Dear colleague,

The terms of a shell $l^N$, and the number of times each occurs, follow from the coefficients of a single product. I derive this rule for you from the anticommutation relations of the electrons, and then apply it to the $4f^3$ configuration of Nd³⁺ in YAG.

### Premises and conventions

1. The shell consists of the spin-orbitals $\alpha=(m,\sigma)$, where $l$ is a non-negative integer, $m=-l,\dots,l$ and $\sigma=\pm\tfrac12$. They share one radial function and are orthonormal. Their number is $g=4l+2$.

2. The shell holds $N$ electrons, with $0\le N\le g$. Every other shell is full or empty.

3. Electrons are fermions. Their creation and annihilation operators obey
$$\{a_\alpha,a_\beta^\dagger\}=\delta_{\alpha\beta},\qquad \{a_\alpha,a_\beta\}=\{a_\alpha^\dagger,a_\beta^\dagger\}=0, \tag{1}$$
and every $a_\alpha$ annihilates the empty shell $|0\rangle$.

4. Angular momenta are in units of $\hbar$, with Condon–Shortley phases. A *term* $(L,S)$ is a multiplet of $(2L+1)(2S+1)$ states with $\mathbf L^2=L(L+1)$ and $\mathbf S^2=S(S+1)$, connected by the orbital and spin ladder operators. Its symbol is a letter with the superscript $2S+1$, the letters S, P, D, F, G, H, I, K, L standing for $L=0,\dots,8$.

I write $n(M_L,M_S)$ for the number of $N$-electron determinants with projections $M_L$ and $M_S$, and $r(L,S)$ for the number of times the term $(L,S)$ occurs. The count rests on these four premises and needs no Hamiltonian.

### The determinants

By (1), exchanging two creation operators changes the sign of a state, and $(a_\alpha^\dagger)^2=0$. Any product of creation operators on $|0\rangle$ therefore vanishes or equals, up to a sign, one of the states

$$|\nu\rangle=\prod_\alpha (a_\alpha^\dagger)^{\nu_\alpha}|0\rangle,\qquad \nu_\alpha\in\{0,1\},$$

where the factors stand in an order fixed once. These are the Slater determinants. Moving annihilation operators to the right with (1) gives $\langle\nu|\nu'\rangle=\delta_{\nu\nu'}$ and $a_\alpha^\dagger a_\alpha|\nu\rangle=\nu_\alpha|\nu\rangle$. The determinants thus form an orthonormal basis, with one member for each list of occupation numbers.

### The angular momentum operators

To a one-electron matrix $A$ belongs the many-electron operator $\hat A=\sum_{\alpha\beta}A_{\alpha\beta}\,a_\alpha^\dagger a_\beta$. To commute two such operators, use (1) to write

$$a_\alpha^\dagger a_\beta\,a_\gamma^\dagger a_\delta=\delta_{\beta\gamma}\,a_\alpha^\dagger a_\delta-a_\alpha^\dagger a_\gamma^\dagger a_\beta a_\delta .$$

In the product taken in the opposite order, the four-operator part is $-a_\gamma^\dagger a_\alpha^\dagger a_\delta a_\beta$. Two exchanges turn it into the four-operator part above, so it cancels in the commutator:

$$[a_\alpha^\dagger a_\beta,\,a_\gamma^\dagger a_\delta]=\delta_{\beta\gamma}\,a_\alpha^\dagger a_\delta-\delta_{\alpha\delta}\,a_\gamma^\dagger a_\beta .$$

Multiplying by $A_{\alpha\beta}B_{\gamma\delta}$ and summing gives

$$[\hat A,\hat B]=\widehat{[A,B]}. \tag{2}$$

The operators we need are

$$L_z=\sum_{m,\sigma}m\,a_{m\sigma}^\dagger a_{m\sigma},\qquad L_+=\sum_{\sigma}\sum_{m=-l}^{l-1}\sqrt{l(l+1)-m(m+1)}\;a_{m+1,\sigma}^\dagger a_{m\sigma},$$

$$S_z=\sum_{m,\sigma}\sigma\,a_{m\sigma}^\dagger a_{m\sigma},\qquad S_+=\sum_m a_{m,1/2}^\dagger\,a_{m,-1/2},$$

with $L_-=L_+^\dagger$ and $S_-=S_+^\dagger$. By (2) they inherit the one-electron relations

$$[L_z,L_\pm]=\pm L_\pm,\qquad [L_+,L_-]=2L_z, \tag{3}$$

and the same relations for the spin. Each orbital operator commutes with each spin operator, because the one-electron matrices act on different indices. All six commute with the electron number, whose one-electron matrix is the identity, so they map the $N$-electron space into itself.

Since the electron number, $L_z$ and $S_z$ are sums of occupation operators, every determinant is a joint eigenstate of the three, with eigenvalues

$$N=\sum_\alpha\nu_\alpha,\qquad M_L=\sum_\alpha m_\alpha\nu_\alpha,\qquad M_S=\sum_\alpha\sigma_\alpha\nu_\alpha . \tag{4}$$

Hence $M_L$ is an integer, and $M_S$ differs from $N/2$ by an integer.

### The generating function

Take three positive variables $z,x,y$, give each determinant the weight $z^Nx^{M_L}y^{M_S}$, and add the weights of all determinants for all electron numbers. Collecting equal weights gives

$$G(z,x,y)=\sum_\nu z^Nx^{M_L}y^{M_S}=\sum_{N,M_L,M_S}n(M_L,M_S)\,z^Nx^{M_L}y^{M_S},$$

where each $n$ refers to the $N$ in its own power of $z$. The exponents (4) are sums over spin-orbitals, so each weight is a product over spin-orbitals:

$$z^Nx^{M_L}y^{M_S}=\prod_\alpha\left(z\,x^{m_\alpha}y^{\sigma_\alpha}\right)^{\nu_\alpha}.$$

Because we sum over all $N$, the occupation numbers take the values 0 and 1 independently of one another. By the distributive law the sum of products is then a product of sums. Each spin-orbital contributes the factor $1+z\,x^{m}y^{\sigma}$, in which the first summand stands for "empty" and the second for "occupied". Pairing the two spin directions of each $m$, we obtain

$$\boxed{G(z,x,y)=\prod_{m=-l}^{l}\left(1+z\,x^my^{1/2}\right)\left(1+z\,x^my^{-1/2}\right)} \tag{5}$$

and **$n(M_L,M_S)$ is the coefficient of $z^Nx^{M_L}y^{M_S}$ in this product.**

Setting $x=y=1$ adds the counts over all projections. The product becomes $(1+z)^{4l+2}$, and the binomial theorem gives the total number of states:

$$\sum_{M_L,M_S}n(M_L,M_S)=\binom{4l+2}{N}. \tag{6}$$

Replacing $x$ by $1/x$, or $y$ by $1/y$, permutes the factors of (5). Therefore

$$n(M_L,M_S)=n(-M_L,M_S)=n(M_L,-M_S), \tag{7}$$

and you may confine a table of counts to non-negative projections.

### The space splits into terms

In the $N$-electron space, pick the largest eigenvalue of $L_z$ and call it $L$. Among the states with this eigenvalue, pick one with the largest eigenvalue of $S_z$, and call that eigenvalue $S$. By (3), $L_+$ would raise $M_L$, and $S_+$ would raise $M_S$ at fixed $M_L$. Both therefore annihilate the chosen state. The identity

$$\mathbf L^2=L_-L_++L_z(L_z+1)$$

and its spin counterpart show that the state has $\mathbf L^2=L(L+1)$ and $\mathbf S^2=S(S+1)$.

Now apply $L_-$ repeatedly, which lowers $M_L$ in unit steps and preserves $\mathbf L^2$. Since $L_+L_-=\mathbf L^2-L_z(L_z-1)$, a normalised state with projection $M_L$ is sent to one of squared norm

$$L(L+1)-M_L(M_L-1)=(L+M_L)(L-M_L+1).$$

At $M_L=L$ this equals $2L$, so $L\ge0$. It is positive for $-L<M_L\le L$ and vanishes at $M_L=-L$, where the ladder ends. The same argument gives $S\ge0$ and a spin ladder from $S$ to $-S$. The two ladders commute, so together they generate one state for each pair $(M_L,M_S)$ with $|M_L|\le L$ and $|M_S|\le S$. These states form a term. Their span is invariant under all six operators, since (3) lets us move any raising operator to the right until it annihilates the starting state.

The adjoint of each of the six operators is again one of the six, so the orthogonal complement of this term is invariant too. We repeat the construction in the complement, and continue until the finite dimension (6) is used up. The $N$-electron space is thus an orthogonal sum of terms, each with integer $L$ and with $S$ differing from $N/2$ by an integer.

### From the counts to the terms

The dimension of the joint eigenspace of $L_z$ and $S_z$ with eigenvalues $(M_L,M_S)$ does not depend on the basis. In the basis of determinants it is $n(M_L,M_S)$. In the basis of terms, a term $(L',S')$ contributes one state if $L'\ge|M_L|$ and $S'\ge|M_S|$, and none otherwise. For non-negative projections $M_L=L$ and $M_S=S$, equating the two counts gives

$$n(L,S)=\sum_{L'\ge L}\;\sum_{S'\ge S}r(L',S'), \tag{8}$$

where both sums advance in unit steps.

Subtract from (8) the same equation with $L+1$ in place of $L$. All terms with $L'>L$ cancel, leaving

$$n(L,S)-n(L+1,S)=\sum_{S'\ge S}r(L,S').$$

With $S+1$ in place of $S$, this reads

$$n(L,S+1)-n(L+1,S+1)=\sum_{S'\ge S+1}r(L,S').$$

The two right-hand sides differ by the single summand $r(L,S)$. A second subtraction therefore yields

$$\boxed{r(L,S)=n(L,S)-n(L+1,S)-n(L,S+1)+n(L+1,S+1)} \tag{9}$$

with $n=0$ wherever no determinant exists. The right-hand side is fixed by (5), so the multiplicities do not depend on the choices made in splitting the space.

The product also relates electrons to holes. For any weight $w=x^my^\sigma$ we have $z\,[1+1/(zw)]=(1+zw)/w$. The product of all $g$ weights is 1, because the values of $m$ and of $\sigma$ each sum to zero. Hence

$$z^{g}\,G(1/z,1/x,1/y)=G(z,x,y).$$

Comparing coefficients and using (7), you see that $l^N$ and $l^{4l+2-N}$ have the same counts, and by (9) the same terms. In particular a full shell, like an empty one, has a single state with $L=S=0$. Coupling it to the open shell changes no term, which justifies leaving the full shells of premise 2 out of the product.

### A form you can expand by hand

The factors of (5) separate according to spin direction. Define polynomials $e_k$ in $x$ and $1/x$ by

$$E(t)=\prod_{m=-l}^{l}(1+t\,x^m)=\sum_{k=0}^{2l+1}e_k(x)\,t^k,$$

with $e_k=0$ for $k$ outside this range. Then $G=E(zy^{1/2})\,E(zy^{-1/2})$. Taking the power $k$ from the first factor and $k'$ from the second gives $N=k+k'$ and $M_S=(k-k')/2$, so

$$\sum_{M_L}n(M_L,M_S)\,x^{M_L}=e_{N/2+M_S}(x)\;e_{N/2-M_S}(x). \tag{10}$$

Replacing $t$ by $tx$ in $E$ shifts every $m$ up by one, which removes the factor with $m=-l$ and adds one with $m=l+1$. Thus

$$(1+t\,x^{-l})\,E(tx)=(1+t\,x^{l+1})\,E(t).$$

The coefficient of $t^k$ in this identity is $x^ke_k+x^{k-1-l}e_{k-1}=e_k+x^{l+1}e_{k-1}$. Solving for $e_k$, we find

$$e_k=x^{k-1-l}\,\frac{1-x^{2l+2-k}}{1-x^k}\;e_{k-1}.$$

Iteration from $e_0=1$ gives

$$e_k(x)=x^{-k(2l+1-k)/2}\prod_{p=1}^{k}\frac{1-x^{2l+2-p}}{1-x^p}, \tag{11}$$

where the value at $x=1$ is understood as the limit.

The highest power in $e_k$ comes from occupying the $k$ largest values of $m$. Its exponent is $k(2l+1-k)/2$ and its coefficient is 1. Adding the exponents of the two factors in (10), the largest $M_L$ at $M_S=S$ is

$$L_{\max}(S)=\frac{N(4l+2-N)}{4}-S^2, \tag{12}$$

provided $0\le S\le N/2$ and $N/2+S\le2l+1$. This bound falls as $S$ rises, so at $L=L_{\max}(S)$ the last three counts in (9) vanish. The term of largest $L$ for a given spin therefore has the value (12) and occurs once.

### Two sum rules

Counting the states term by term, (6) becomes

$$\sum_{L,S}(2L+1)(2S+1)\,r(L,S)=\binom{4l+2}{N}. \tag{13}$$

A second rule follows from the operator $D=x\,\partial/\partial x$, which multiplies each weight by $M_L$. At $x=y=1$, differentiating the logarithm of (5) gives

$$D\ln G=\frac{z}{1+z}\sum_\alpha m_\alpha=0,\qquad D^2\ln G=\frac{z}{(1+z)^2}\sum_\alpha m_\alpha^2,$$

with $\sum_\alpha m_\alpha^2=\tfrac23\,l(l+1)(2l+1)$. From $D^2G=G\,[D^2\ln G+(D\ln G)^2]$ we then get

$$D^2G=\tfrac23\,l(l+1)(2l+1)\;z\,(1+z)^{4l}.$$

The coefficient of $z^N$ is the trace of $L_z^2$ over the $N$-electron space. Each term contributes $\tfrac13L(L+1)(2L+1)(2S+1)$ to that trace, so

$$\sum_{L,S}L(L+1)(2L+1)(2S+1)\,r(L,S)=2l(l+1)(2l+1)\binom{4l}{N-1}, \tag{14}$$

where the binomial coefficient is zero for an empty or a full shell.

### What the count says about energies

Let $s_0$ be 0 for even $N$ and $\tfrac12$ for odd $N$. Every term contains one state with $M_L=0$ and $M_S=s_0$, so by (8) the total number of terms is $n(0,s_0)$.

Suppose that a Hamiltonian, restricted to the $N$-electron space of the shell, commutes with $\mathbf L$ and $\mathbf S$. The states with $M_L=L$ and $M_S=S$ that are annihilated by $L_+$ and $S_+$ form a space of dimension $r(L,S)$, which this Hamiltonian maps into itself. The ladder operators carry each eigenvector in that space into a whole term of the same energy. The energies therefore follow from one $r\times r$ matrix for each pair $(L,S)$, and at most $n(0,s_0)$ of them are distinct.

Suppose instead that the Hamiltonian commutes with $\mathbf J=\mathbf L+\mathbf S$. Putting $y=x$ in (5) sorts the determinants by $M_J=M_L+M_S$, with the counts

$$q(M_J)=\sum_{M_S}n(M_J-M_S,\,M_S). \tag{15}$$

The ladder argument, applied to $\mathbf J$, splits each eigenspace of the Hamiltonian into $J$ multiplets. Each multiplet contains one state with $M_J=s_0$. There are thus $q(s_0)$ multiplets and at most that many distinct energies.

### Numerical illustration: Nd³⁺ in YAG

I model your Nd³⁺ ion in YAG (yttrium aluminium garnet) by the single configuration $4f^3$, so that $l=$ 3 and $N=$ 3; the numbers below belong to this model. The shell has 14 spin-orbitals, and (6) gives 364 states.

By (10), the counts for $M_S=\tfrac32$ are the coefficients of $e_3$, those for $M_S=\tfrac12$ are the coefficients of $e_2e_1$, and those for $M_S=\tfrac52$ vanish. Equation (11) gives

$$e_1=x^{-3}\,\frac{1-x^7}{1-x},\qquad e_2=x^{-5}\,\frac{(1-x^7)(1-x^6)}{(1-x)(1-x^2)},$$

$$e_3=x^{-6}\,\frac{(1-x^7)(1-x^6)(1-x^5)}{(1-x)(1-x^2)(1-x^3)}.$$

The coefficients of $x^0,x^{\pm1},\dots,x^{\pm5}$ in $e_2$ are 3, 3, 2, 2, 1 and 1. Multiplying by $e_1=x^{-3}+\dots+x^3$ replaces each coefficient by the sum of the seven centred on it. By (12), the largest $L$ is 8 for the doublets and 6 for the quartets, which fixes the length of the table. Its last two columns follow from the counts by (9).

| $L$ | Letter | $n(L,\tfrac12)$ | $n(L,\tfrac32)$ | $r(L,\tfrac12)$ | $r(L,\tfrac32)$ |
|---|---|---|---|---|---|
| 0 | S | 17 | 5 | 0 | 1 |
| 1 | P | 16 | 4 | 1 | 0 |
| 2 | D | 15 | 4 | 2 | 1 |
| 3 | F | 12 | 3 | 2 | 1 |
| 4 | G | 9 | 2 | 2 | 1 |
| 5 | H | 6 | 1 | 2 | 0 |
| 6 | I | 4 | 1 | 1 | 1 |
| 7 | K | 2 | 0 | 1 | 0 |
| 8 | L | 1 | 0 | 1 | 0 |

For ²H, for instance, (9) reads $r(5,\tfrac12)=$ 6 − 4 − 1 + 1 = 2. The complete list is:

- quartets ⁴S, ⁴D, ⁴F, ⁴G and ⁴I, once each;
- doublets ²P, ²I, ²K and ²L, once each;
- doublets ²D, ²F, ²G and ²H, twice each.

The quartets hold 140 states and the doublets 224, together 364, as (13) requires. The sum on the left of (14) is 11088, equal to the right-hand side.

The number of determinants $n(M_L,M_S)$ of $4f^3$ is plotted for $M_S=\tfrac12$ and $M_S=\tfrac32$, together with the difference of the two, as steps centred on the integer values of $M_L$. You can read (9) off these staircases: from $M_L=L$ to $L+1$, the curve for $M_S=\tfrac32$ drops by the number of quartets with that $L$, and the difference drops by the number of doublets. The four drops of height 2 in the difference are the repeated terms ²D, ²F, ²G and ²H.

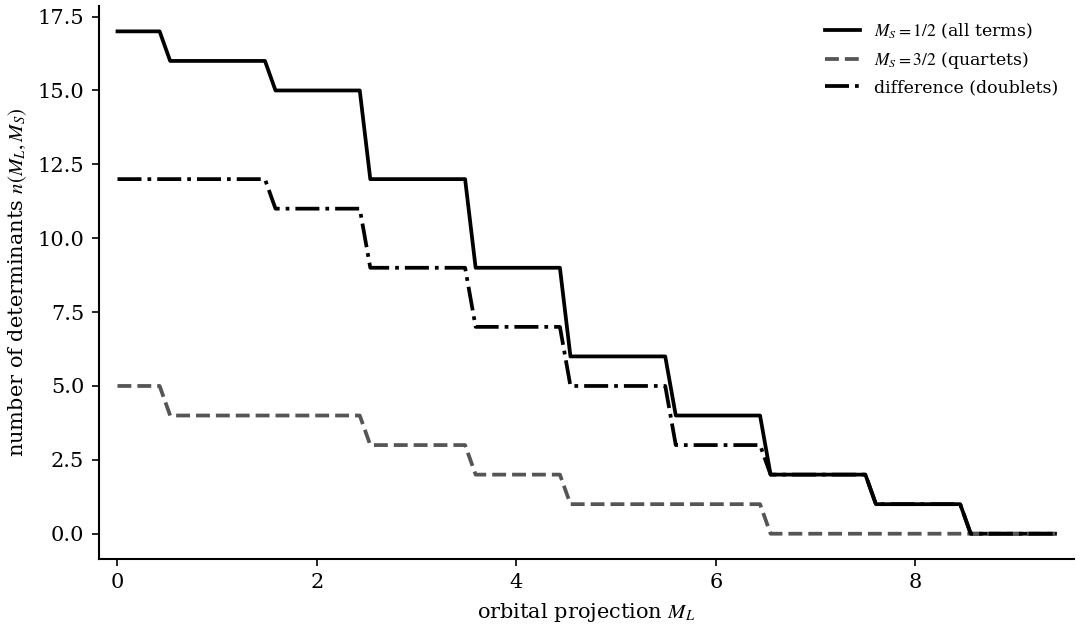

The Coulomb repulsion between the electrons is invariant under rotations and does not act on spin, so it commutes with $\mathbf L$ and $\mathbf S$. It therefore gives at most $n(0,\tfrac12)=$ 17 distinct energies, found from matrices no larger than $2\times2$. Adding the spin-orbit interaction preserves $\mathbf J$. By (15) and (7), the number of $J$ multiplets is

$$q(\tfrac12)=n(0,\tfrac12)+n(1,\tfrac12)+n(1,\tfrac32)+n(2,\tfrac32),$$

which equals 41.

Finally, represent the garnet host by a static electric potential acting within the shell, with no magnetic field. The Hamiltonian is then invariant under time reversal, and the electron number is odd, so by Kramers' theorem every eigenvalue has even degeneracy. The 364 states of $4f^3$, which form 17 terms and 41 $J$ multiplets in the free ion, thus give you at most 182 distinct energy levels in the crystal.